# One current for the whole thermoelectric leg

We calculated how a p-type leg between 300 and 800 K performs at three currents, using a one-dimensional model with ideal contacts, no side losses and rough property values for lead telluride. Each current is labelled by $u_c$, the cold-end value of $u$, which is the current density divided by the conducted heat flux. Once $u_c$ is chosen, energy conservation fixes $u$ everywhere else.

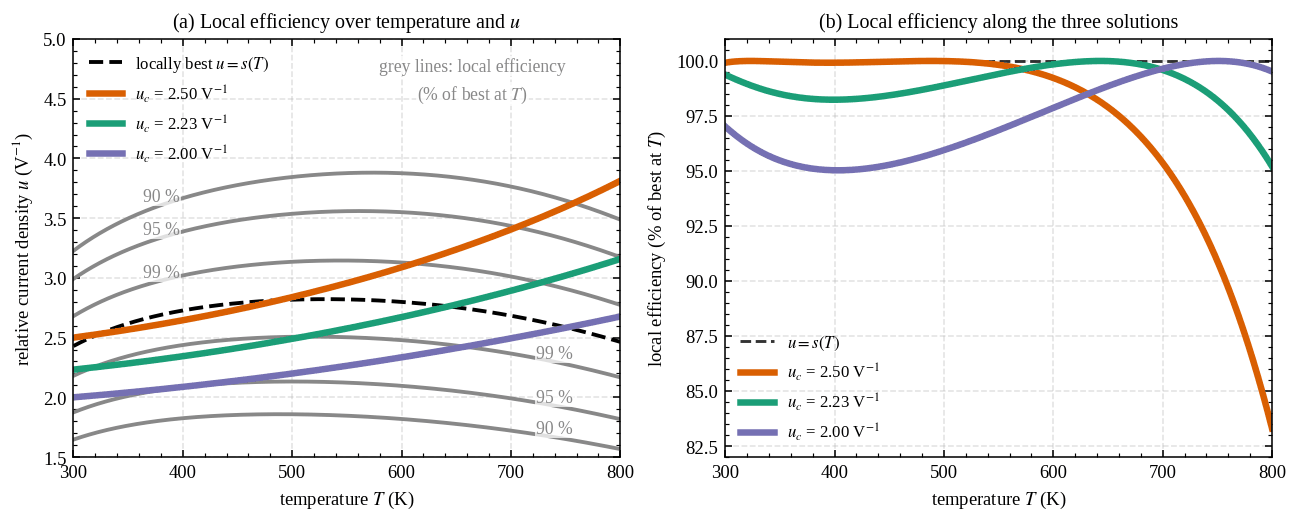

**Figure 1. Three currents compared along one leg.** (a) Calculated $u(T)$ (coloured), the locally best value $s(T)$ (dashed) and contours of local efficiency (grey). (b) Local efficiency along the same three solutions. Local efficiency is the fraction of the Carnot limit reached by a thin slice of the leg, given here as a percentage of the best possible at that temperature.

## The overall winner leads over a quarter of the range

Each solution has its own territory in Fig. 1b: orange leads at the cold end, violet at the hot end, and teal only between its crossings with the other two, a window about 125 K wide. Yet teal gives the highest efficiency of the whole leg at any current, 10.03 %, against an upper bound of 10.13 % if every slice could work at its best.

No current can follow the dashed curve in Fig. 1a throughout. Joule heat and, because the Seebeck coefficient rises with temperature, Thomson heat are released inside the leg. The conducted flux is therefore smallest at the hot end, so $u$ climbs with $T$ even where $s$ turns down.

What matters is how the mismatch is shared. At 800 K, orange lies about 1.35 V⁻¹ above the dashed curve and teal about 0.7 V⁻¹, a ratio of 1.9. Their shortfalls from 100 % in Fig. 1b differ by a factor of roughly 3.5, close to $1.9^2$. Since the penalty grows roughly as the square of the miss, teal's moderate misses at both ends cost less overall than orange's large one at the hot end.